# Bound states at a mass domain wall in gapped graphene

**Lecturer:** Take a graphene sheet whose two sublattices, A and B, have different site energies, as in a model of graphene aligned with boron nitride. Across a straight wall the sign of that difference reverses. We want every state bound to the wall, and then the effect of an electrostatic step on the state that crosses the gap.

**Student:** Which premises do you start from?

**Lecturer:** Five.

1. Each valley, labelled $\tau=\pm1$, has a two-component envelope with amplitudes on A and B, and its dispersion is linear with one velocity $v>0$ everywhere.
2. The wall does not couple the valleys.
3. Nothing depends on spin, so each state below occurs once per spin direction.
4. The axis $x$ is normal to the wall and $y$ runs along it. The sheet is uniform along $y$, so the envelope carries a factor $e^{iky}$, with $k$ measured from the valley's own Dirac point.
5. The half-gap is $\Delta(x)=\Delta_0\tanh(x/l)$ with $\Delta_0>0$ and $l>0$.

The Hamiltonian is

$$H_\tau=\hbar v\left(-i\tau\sigma_x\partial_x+k\sigma_y\right)+\Delta(x)\,\sigma_z .$$

**Student:** You fixed the axes by the wall. Doesn't the lattice orientation enter?

**Lecturer:** The off-diagonal element is $\hbar v(\tau q_x-iq_y)$ for a wave vector $(q_x,q_y)$. Rotating the axes by an angle $\varphi$ multiplies it by $e^{-i\tau\varphi}$. A constant phase on one sublattice amplitude absorbs this factor and leaves $\sigma_z$ unchanged, so $H_\tau$ has the same form for every wall direction.

**Student:** And what counts as bound?

**Lecturer:** Far from the wall $\Delta^2=\Delta_0^2$, and plane waves have $E^2=\Delta_0^2+(\hbar vk)^2+(\hbar vq_x)^2$. The bulk gap is therefore $2\Delta_0$, and at fixed $k$ the bulk edges lie at $\pm\sqrt{\Delta_0^2+(\hbar vk)^2}$. A bound state is a normalizable solution with energy between these edges.

## Two coupled first-order equations

**Student:** The matrices mix everything. Where do you begin?

**Lecturer:** With the eigenvectors of $\sigma_y$, because $\sigma_y$ multiplies the conserved $k$. Let $\chi_s=(1,\,is)^T/\sqrt2$ with $s=\pm1$. Direct multiplication gives

$$\sigma_y\chi_s=s\chi_s,\qquad \sigma_x\chi_s=is\,\chi_{-s},\qquad \sigma_z\chi_s=\chi_{-s}.$$

Write $\psi=u(x)\chi_\tau+w(x)\chi_{-\tau}$. The derivative term acts on the two parts as

$$-i\tau\sigma_x\,u'\chi_\tau=u'\chi_{-\tau},\qquad -i\tau\sigma_x\,w'\chi_{-\tau}=-w'\chi_\tau ,$$

where $\tau^2=1$ was used. Collecting the coefficients of $\chi_\tau$ and $\chi_{-\tau}$ in $H_\tau\psi=E\psi$ gives

$$(E-\tau\hbar vk)\,u=A^\dagger w,\qquad (E+\tau\hbar vk)\,w=Au,$$

$$A=\Delta+\hbar v\,\partial_x,\qquad A^\dagger=\Delta-\hbar v\,\partial_x .$$

On decaying functions $A^\dagger$ is the adjoint of $A$, since integration by parts reverses the sign of $\partial_x$.

## The branch that crosses the gap

**Student:** Why not square $H_\tau$ at once? Then you would have one second-order equation.

**Lecturer:** Squaring loses the sign of $E$, and that sign matters here. First set $w=0$. The second equation requires $Au=0$, hence

$$u_0(x)\propto\exp\left[-\frac{1}{\hbar v}\int_0^x\Delta(x')\,dx'\right]=\left[\cosh(x/l)\right]^{-l/\lambda},\qquad \lambda=\frac{\hbar v}{\Delta_0}.$$

This decays on both sides. The first equation then gives

$$E=\tau\hbar vk .$$

**Student:** By symmetry I could set $u=0$ and get $E=-\tau\hbar vk$.

**Lecturer:** Then $A^\dagger w=0$, whose solution is $[\cosh(x/l)]^{+l/\lambda}$. It grows on both sides and is not normalizable.

**Student:** Perhaps a state with $E=-\tau\hbar vk$ has both components nonzero.

**Lecturer:** Put that energy into the pair of equations. The second becomes $Au=0$, and the first becomes $-2\tau\hbar vk\,u=A^\dagger w$. Take the scalar product of the first with $u$:

$$-2\tau\hbar vk\,\langle u|u\rangle=\langle u|A^\dagger w\rangle=\langle Au|w\rangle=0 .$$

For $k\neq0$ this forces $u=0$, then $A^\dagger w=0$, and so $w=0$. For $k=0$ the first equation forces $w=0$ directly, and what remains is $u_0$ at $E=0$, a point of the branch we already have. One valley therefore contributes a single line, not a pair.

**Student:** So where does the crossing $E=\pm\hbar vk$ come from?

**Lecturer:** From the two valleys together. Valley $\tau=+1$ gives $E=\hbar vk$ and valley $\tau=-1$ gives $E=-\hbar vk$, each with its own origin of $k$. Per spin, each line is nondegenerate.

**Student:** Does the line need the hyperbolic tangent?

**Lecturer:** The steps from $Au=0$ to $E=\tau\hbar vk$ used the normalizability of $u_0$. That holds for any bounded $\Delta(x)$ that tends to a positive constant on the right and a negative constant on the left. If the two signs are exchanged, $w$ becomes the normalizable component and the line becomes $E=-\tau\hbar vk$.

## The massive branches

**Lecturer:** Now let $E\neq-\tau\hbar vk$. The second equation gives $w=Au/(E+\tau\hbar vk)$, and inserting this into the first gives

$$A^\dagger A\,u=\varepsilon u,\qquad \varepsilon=E^2-(\hbar vk)^2 .$$

Use $y=x/l$ and $\nu=l/\lambda$. Then $A=(\hbar v/l)\,a_\nu$, where for any number $\mu$

$$a_\mu=\mu\tanh y+\frac{d}{dy},\qquad a_\mu^\dagger=\mu\tanh y-\frac{d}{dy}.$$

Multiply out, with $(\tanh y)'=\operatorname{sech}^2y$ and $\tanh^2y=1-\operatorname{sech}^2y$:

$$h_\mu\equiv a_\mu^\dagger a_\mu=-\frac{d^2}{dy^2}+\mu^2-\mu(\mu+1)\operatorname{sech}^2y,$$

$$a_\mu a_\mu^\dagger=-\frac{d^2}{dy^2}+\mu^2-\mu(\mu-1)\operatorname{sech}^2y=h_{\mu-1}+2\mu-1 .$$

**Student:** The second line looks like a coincidence. What does it buy you?

**Lecturer:** A recursion. Suppose $h_\mu\phi=e\phi$ with $e>0$ and $\phi$ bound. Then $a_\mu\phi$ has squared norm $e\langle\phi|\phi\rangle$, so it is not zero. It is also an eigenfunction of $a_\mu a_\mu^\dagger$ with the same $e$:

$$a_\mu a_\mu^\dagger(a_\mu\phi)=a_\mu(h_\mu\phi)=e\,a_\mu\phi .$$

The operator $a_\mu^\dagger$ leads back in the same way. The positive bound levels of $h_\mu$ are thus those of $h_{\mu-1}$ raised by $2\mu-1$. For $\mu>0$ there is one more level, $e=0$, with eigenfunction $\operatorname{sech}^\mu y$.

**Student:** Then you could lower $\mu$ forever and get infinitely many levels.

**Lecturer:** The chain ends when $0<\mu\le1$. In that range $-\mu(\mu-1)\ge0$, so the potential in $a_\mu a_\mu^\dagger$ is nowhere below its value $\mu^2$ at infinity. Such an operator has no level below $\mu^2$, and $h_\mu$ keeps its zero level alone. Starting from $\mu=\nu$, the level reached after $n$ steps exists if $\nu-n>0$, and its value is the sum of the shifts:

$$e_n=\sum_{j=0}^{n-1}\left[2(\nu-j)-1\right]=2\nu n-n^2=\nu^2-(\nu-n)^2 .$$

**Student:** Is the threshold the same at each stage?

**Lecturer:** Yes. The threshold of $h_{\mu-1}+2\mu-1$ is $(\mu-1)^2+2\mu-1=\mu^2$, equal to that of $h_\mu$. Now restore the units. Since $\varepsilon_n=(\hbar v/l)^2e_n$ and $\hbar v/l=\Delta_0/\nu$,

$$E_n^2=\Delta_0^2\left[1-\left(1-\frac{n\lambda}{l}\right)^2\right]+(\hbar vk)^2,\qquad n=1,2,\dots<\frac{l}{\lambda}.$$

**Student:** Put $n=0$ into that formula and you get $E=\pm\hbar vk$ in a single valley. You told me one sign is missing.

**Lecturer:** It is. The formula for $E^2$ is a necessary condition, and at $n=0$ the first-order equations reject $E=-\tau\hbar vk$, as shown above. For $n\ge1$ we have $\varepsilon_n>0$, so $|E|>\hbar v|k|$ and $E+\tau\hbar vk\neq0$ for either sign of $E$. Each sign then has its own $w=Au/(E+\tau\hbar vk)$. Every $n\ge1$ gives two branches per valley and spin, one at positive and one at negative energy.

**Student:** Show me one of these states.

**Lecturer:** For $n=1$, which needs $l>\lambda$, apply $a_\nu^\dagger$ to $\operatorname{sech}^{\nu-1}y$. The result is $(2\nu-1)\tanh y\,\operatorname{sech}^{\nu-1}y$. After dropping the common factor,

$$u_1=\tanh y\,\operatorname{sech}^{\nu-1}y,\qquad w_1=\frac{\hbar v}{l}\,\frac{\operatorname{sech}^{\nu-1}y}{E_1+\tau\hbar vk},$$

where $E_1$ stands for either root. If $l\le\lambda$, no integer $n\ge1$ satisfies $n<l/\lambda$, and the wall binds the line $E=\tau\hbar vk$ alone.

## A step in the electrostatic energy

**Student:** You kept the middle of the gap flat. What if it shifts across the wall too?

**Lecturer:** Add $V(x)=V_0\tanh(x/l)$ times the unit matrix, the same in both valleys, and set $\beta=V_0/\Delta_0$. The position-dependent part of the Hamiltonian is now $\Delta_0\tanh(x/l)\,(\sigma_z+\beta)$. First take $|\beta|<1$ and try a constant spinor $\xi$ times a scalar envelope:

$$\psi=f(x)\,\xi,\qquad \frac{f'}{f}=-a\tanh(x/l)-b .$$

**Student:** Why should a constant spinor survive? The potential acts on it everywhere.

**Lecturer:** We test it. After division by $f$, the equation contains a part proportional to $\tanh(x/l)$ and a constant part. These two functions are linearly independent, so each part must vanish:

$$\left[i\tau\hbar va\,\sigma_x+\Delta_0(\sigma_z+\beta)\right]\xi=0,$$

$$\left[i\tau\hbar vb\,\sigma_x+\hbar vk\,\sigma_y-E\right]\xi=0 .$$

The first has a nonzero solution if its determinant vanishes, $\Delta_0^2(\beta^2-1)+(\hbar va)^2=0$. The root that can decay on both sides is

$$\hbar va=\Delta_0\sqrt{1-\beta^2},\qquad \xi\propto\left(\sqrt{1-\beta},\ i\tau\sqrt{1+\beta}\right)^T .$$

With $g=\sqrt{(1+\beta)/(1-\beta)}$, the two rows of the second condition read

$$E=g\,\hbar v(\tau k-b),\qquad gE=\hbar v(\tau k+b).$$

Eliminating $E$ gives $b=\tau k\,(g^2-1)/(g^2+1)=\tau k\beta$. The first row then gives

$$E=\tau\hbar vk\,g(1-\beta)=\tau\hbar vk\sqrt{1-\frac{V_0^2}{\Delta_0^2}} .$$

At $V_0=0$ this is the earlier line. The step multiplies its velocity by $\sqrt{1-V_0^2/\Delta_0^2}$.

**Student:** Two conditions, and both can be met. But is the state normalizable for every $k$?

**Lecturer:** No. The envelope is $f=e^{-bx}[\cosh(x/l)]^{-al}$. It decays at rate $a+b$ on the right and $a-b$ on the left, so we need $|b|<a$. For $V_0\neq0$ this means

$$|k|<k_{\rm end}=\frac{\Delta_0}{\hbar v}\,\frac{\sqrt{1-\beta^2}}{|\beta|} .$$

At $|k|=k_{\rm end}$ the line has $|E|=\Delta_0(1-\beta^2)/|\beta|$. The edge of the gap common to both sides is $\sqrt{\Delta_0^2+(\hbar vk)^2}-|V_0|$, which at $k_{\rm end}$ equals $\Delta_0/|\beta|-|\beta|\Delta_0$. The two values agree, so the line ends on the bulk edge.

**Student:** For $|V_0|>\Delta_0$ your square root is imaginary. That shows your trial form fails, not that the state is gone.

**Lecturer:** Then use an argument free of the trial form. As $x\to\pm\infty$ the coefficients approach constants exponentially fast, and a decaying solution behaves as $e^{-\kappa_\pm|x|}$ with

$$(\hbar v\kappa_\pm)^2=\Delta_0^2+(\hbar vk)^2-(E\mp V_0)^2 .$$

Both right-hand sides must be positive, which is the condition

$$|E|+|V_0|<\sqrt{\Delta_0^2+(\hbar vk)^2}.$$

If $|V_0|>\Delta_0$, no energy satisfies it for

$$\hbar v|k|\le\sqrt{V_0^2-\Delta_0^2}.$$

In this window around $k=0$ there is no bound state of any kind, so the crossing at $E=0$, $k=0$ is removed.

**Student:** And outside the window?

**Lecturer:** There the condition permits bound states but does not prove that any exist. The removal of the crossing needs the window alone.

## Numbers for a model wall

**Student:** Put numbers in.

**Lecturer:** Take a model gapped-graphene sheet with assumed velocity $v=$ 10⁶ m/s, assumed half-gap $\Delta_0=$ 50 meV and assumed wall length $l=$ 30 nm. Then $\lambda=\hbar v/\Delta_0=$ 13.2 nm and $l/\lambda=$ 2.28. This ratio lies between 2 and 3, so the massive branches are $n=1$ and $n=2$. For the step, take an assumed $V_0=$ 20 meV, and for the case without a crossing an assumed $V_0=$ 60 meV.

| Quantity | Value |
|---|---|
| $\lvert E_1\rvert$ at $k=0$, $V_0=0$ | 41.4 meV |
| $\lvert E_2\rvert$ at $k=0$, $V_0=0$ | 49.6 meV |
| Distance of $\lvert E_2\rvert$ from the bulk edge | 0.376 meV |
| Speed of the crossing line, $V_0=$ 20 meV | 9.17 × 10⁵ m/s |
| $k_{\rm end}$, $V_0=$ 20 meV | 0.174 nm⁻¹ |
| Half-width in $k$ of the window without bound states, $V_0=$ 60 meV | 0.0504 nm⁻¹ |

**Student:** So without the step, each valley and spin has five bound branches: one line through the gap and two pairs of massive ones.

**Lecturer:** Yes, and the two valleys together supply both slopes of the crossing.

The first-order equations reject $E=-\tau\hbar vk$ at $n=0$ but keep both signs of $E$ for $n\ge1$, as the plot of energy against $k$ shows for valley $\tau=+1$ with $V_0=0$, $v=$ 10⁶ m/s, $\Delta_0=$ 50 meV and $l=$ 30 nm. A single line crosses the gap, while the $n=1$ branches come as a pair inside the bulk edges. The $n=2$ pair is left out because it lies too close to those edges, only 0.376 meV away at $k=0$.

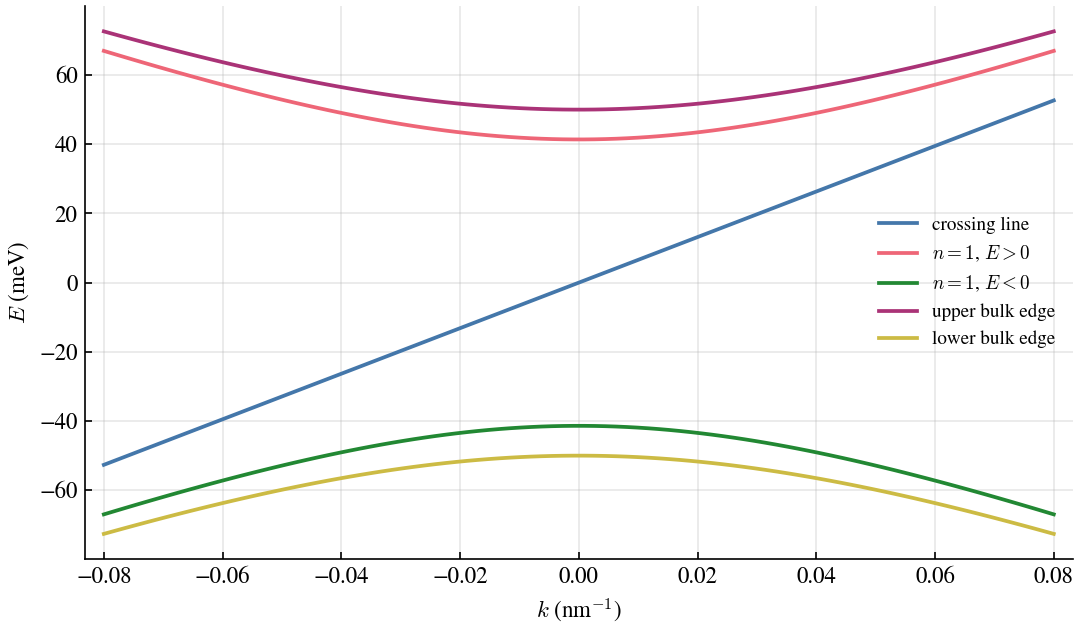

